\section*{Resolution and unambiguous range of a Mach--Zehnder array Fourier spectrometer}

\subsection*{Statement}

An array of $N\ge 2$ unbalanced Mach--Zehnder interferometers has the path imbalances
\begin{equation}
\Delta L_j=j\,\delta L,\qquad j=1,\dots,N,\qquad \Delta L_{\max}=N\,\delta L .
\end{equation}
A power monitor supplies the total power, which takes the place of the term $j=0$. If the cosine interferograms alone are recorded, the resolution $\delta\nu$ and the unambiguous frequency range $B$ are
\begin{equation}
\boxed{\;\delta\nu=\frac{c}{n_g\,\Delta L_{\max}},\qquad
B=\frac{c}{2n_g\,\delta L}=\frac{N}{2}\,\delta\nu\;}
\end{equation}
where $n_g$ is the group index of the waveguide.

\paragraph{Conventions.}
The resolution $\delta\nu$ is the full width, from zero to zero, of the main lobe that a single spectral line produces in the reconstructed spectrum. The reconstruction gives the first and last samples half weight, and the line lies on an interior point of the frequency grid defined below. The distance from the line's position to the first zero on either side is then $\delta\nu/2$. The unambiguous range $B$ is the greatest length of a frequency interval in which no two different frequencies give the same set of interferograms at equal power.

\paragraph{Premises.}
\begin{enumerate}
\item Each interferometer has two lossless 50:50 couplers and receives the same input spectrum. The long arm transmits the amplitude $a_j>0$ relative to the short arm. This ratio is known and independent of frequency, and the transmission of the short arm has been divided out.
\item Both arms guide the same single mode, with a propagation constant linear in frequency:
\begin{equation}
\beta(\nu)=\beta(\nu_a)+\frac{2\pi n_g}{c}(\nu-\nu_a),\qquad n_g=\frac{c}{2\pi}\frac{d\beta}{d\nu}>0 .
\end{equation}
\item The lower band edge $\nu_a$ satisfies $\beta(\nu_a)\,\delta L=m\pi$ with an integer $m$.
\item The detectors average over times long enough for beats between different lines to vanish, so that the powers of the lines add.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: the interferogram.}
With the coupler matrix $\frac{1}{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix}$ and the phase difference $\varphi_j=\beta\,\Delta L_j$, a unit input amplitude gives the cross-port amplitude $\frac{i}{2}\left(1+a_je^{i\varphi_j}\right)$. Its squared modulus is
\begin{equation}
T_j=\tfrac14\left(1+a_j^2+2a_j\cos\varphi_j\right).
\end{equation}
Let the input consist of lines with powers $S_k$ at frequencies $\nu_k$. The monitor gives $C_0=\sum_k S_k$, and the detected power is $P_j=\sum_k S_kT_j(\nu_k)$. Solving for the cosine part gives
\begin{equation}
C_j=\frac{4P_j-(1+a_j^2)C_0}{2a_j}=\sum_k S_k\cos\varphi_j(\nu_k).
\end{equation}
Known arm losses therefore drop out of the interferogram $C_j$.

\paragraph{Step 2: one phase variable.}
By premises 2 and 3, $\varphi_j=j\theta$ with
\begin{equation}
\theta=\beta\,\delta L=m\pi+x,\qquad x(\nu)=\frac{2\pi n_g\,\delta L}{c}(\nu-\nu_a).
\end{equation}
Since $j$ and $m$ are integers, $\cos j\theta=(-1)^{jm}\cos jx$. The sign is known and can be removed from the data.

\paragraph{Step 3: the unambiguous range.}
On $0\le x\le\pi$ the function $\cos x$ decreases strictly, so the interferogram $j=1$ already distinguishes any two frequencies there. An interval of $x$ longer than $\pi$ contains a multiple $p\pi$ in its interior. Two points $p\pi\pm u$ with small $u>0$ then both lie in the interval, and
\begin{equation}
\cos j(p\pi+u)=(-1)^{jp}\cos ju=\cos j(p\pi-u)
\end{equation}
for every integer $j$. No interferogram separates them. The greatest length is therefore $\pi$ in $x$, and Step 2 converts it to
\begin{equation}
B=\frac{c}{2\pi n_g\,\delta L}\,\pi=\frac{c}{2n_g\,\delta L}.
\end{equation}
Premise 3 places the band $[\nu_a,\nu_a+B]$ between two neighbouring folding points.

\paragraph{Step 4: the response to one line.}
Define the grid $x_k=\pi k/N$, $k=0,\dots,N$, and the reconstruction
\begin{equation}
G(x)=\sum_{j=0}^{N}w_j(-1)^{jm}C_j\cos jx,\qquad w_0=w_N=\tfrac12,\quad w_j=1\ \text{otherwise}.
\end{equation}
A line of unit power at $x_k$ produces
\begin{equation}
R_k(x)=\sum_{j=0}^{N}w_j\cos jx_k\cos jx=\tfrac12\left[D(x-x_k)+D(x+x_k)\right],
\end{equation}
with $D(y)=\sum_{j=0}^{N}w_j\cos jy$. To sum $D$, multiply it by $2\sin(y/2)$ and use $2\sin\frac y2\cos jy=\sin(j+\frac12)y-\sin(j-\frac12)y$. The terms $j=1,\dots,N-1$ telescope to $\sin(N-\frac12)y-\sin\frac y2$. The two end terms add $\sin\frac y2+\sin\frac y2\cos Ny$. The total is
\begin{equation}
\sin\left(N-\tfrac12\right)y+\sin\tfrac y2\cos Ny=\sin Ny\,\cos\tfrac y2 ,
\end{equation}
and hence $D(y)=\frac12\sin Ny\,\cot\frac y2$.

Because $Nx_k=k\pi$, both shifted sines equal $(-1)^k\sin Nx$. The two cotangents combine through
\begin{equation}
\cot\frac{x-x_k}{2}+\cot\frac{x+x_k}{2}=\frac{2\sin x}{\cos x_k-\cos x},
\end{equation}
which gives
\begin{equation}
R_k(x)=\frac{(-1)^k\sin Nx\,\sin x}{2(\cos x_k-\cos x)} .
\end{equation}

\paragraph{Step 5: the resolution.}
Take an interior grid point, $1\le k\le N-1$. As $x\to x_k$, numerator and denominator both vanish, and the ratio of their derivatives gives $R_k(x_k)=N/2$. At every other grid point $\sin Nx=0$ while the denominator is nonzero, so $R_k=0$. Between $x_{k-1}$ and $x_{k+1}$ there is no further zero. The main lobe thus has the full width $x_{k+1}-x_{k-1}=2\pi/N$, and Step 2 gives
\begin{equation}
\delta\nu=\frac{c}{2\pi n_g\,\delta L}\,\frac{2\pi}{N}=\frac{c}{n_gN\,\delta L}=\frac{c}{n_g\,\Delta L_{\max}} .
\end{equation}
Dividing the result of Step 3 by this one gives $B/\delta\nu=N/2$, which completes the proof. \hfill$\square$

\paragraph{Consequence 1: recovery of line powers.}
At the two ends of the grid, $R_0(x_0)=R_N(x_N)=\sum_jw_j=N$, and both responses vanish at all other grid points. For lines on the grid the powers are therefore
\begin{equation}
S_k=\frac{2w_k}{N}\,G(x_k),\qquad k=0,\dots,N .
\end{equation}
The $N$ interferograms and the total power determine $N+1$ line powers, spaced by $\delta\nu/2$.

\paragraph{Consequence 2: quadrature detection.}
If $\sin j\theta$ is recorded as well, the data for $j=1$ fix $e^{i\theta}$, which takes different values throughout a half-open interval of length $2\pi$. A shift of $\theta$ by $2\pi$ changes none of the data. The range then doubles to $N\,\delta\nu$.

\subsection*{Numerical illustration: silicon rib spirals on a channel grid}

A model array of silicon rib spirals is to separate 16 channels spaced by 50 GHz. The group index is an assumed parameter, $n_g={}$3.8, and premises 1 to 4 are taken to hold. The main lobes of neighbouring channels shall touch without overlapping, so $\delta\nu$ is set equal to the channel spacing. The longest imbalance is
\begin{equation}
\Delta L_{\max}=\frac{c}{n_g\,\delta\nu}=1.58\ \text{mm}.
\end{equation}
The range must hold all channels, $B=M\,\delta\nu$ with $M={}$16, which requires $N=2B/\delta\nu={}$32 interferometers. The step between successive spirals and the range are
\begin{equation}
\delta L=\frac{\Delta L_{\max}}{N}=49.3\ \mu\text{m},\qquad
B=\frac{c}{2n_g\,\delta L}=800\ \text{GHz}.
\end{equation}

The channels are placed on the odd grid points $k=1,3,\dots,N-1$. The first lies 25 GHz above $\nu_a$ and the last 775 GHz above it. Each even grid point between two channels is a common zero of their responses. One further channel, at 825 GHz above $\nu_a$, would lie outside the range. If the linear phase law extends to it, Step 3 folds it about the upper band edge onto the last channel, and the cosine interferograms of the two are identical.

The main lobes of two neighbouring channels in the middle of the band touch at a common zero, 400 GHz above $\nu_a$, and each response also vanishes at the peak of the other. The curves are the responses $R_k$ for $k=N/2-1$ and $k=N/2+1$, divided by their peak value $N/2$, with $N={}$32, $n_g={}$3.8 and $\delta\nu={}$50 GHz held fixed. Between the grid points, side lobes of both signs extend beyond the main lobes.

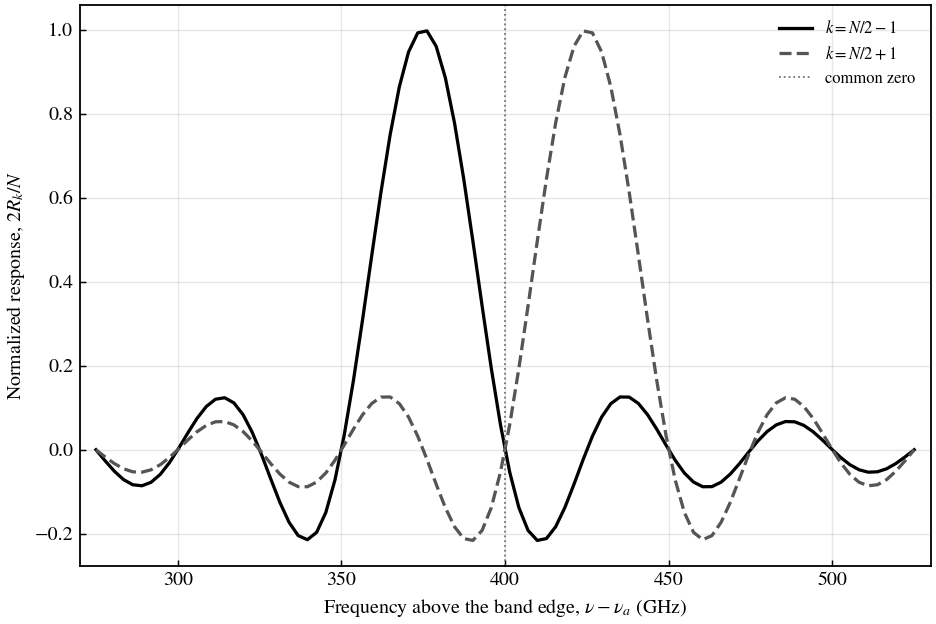

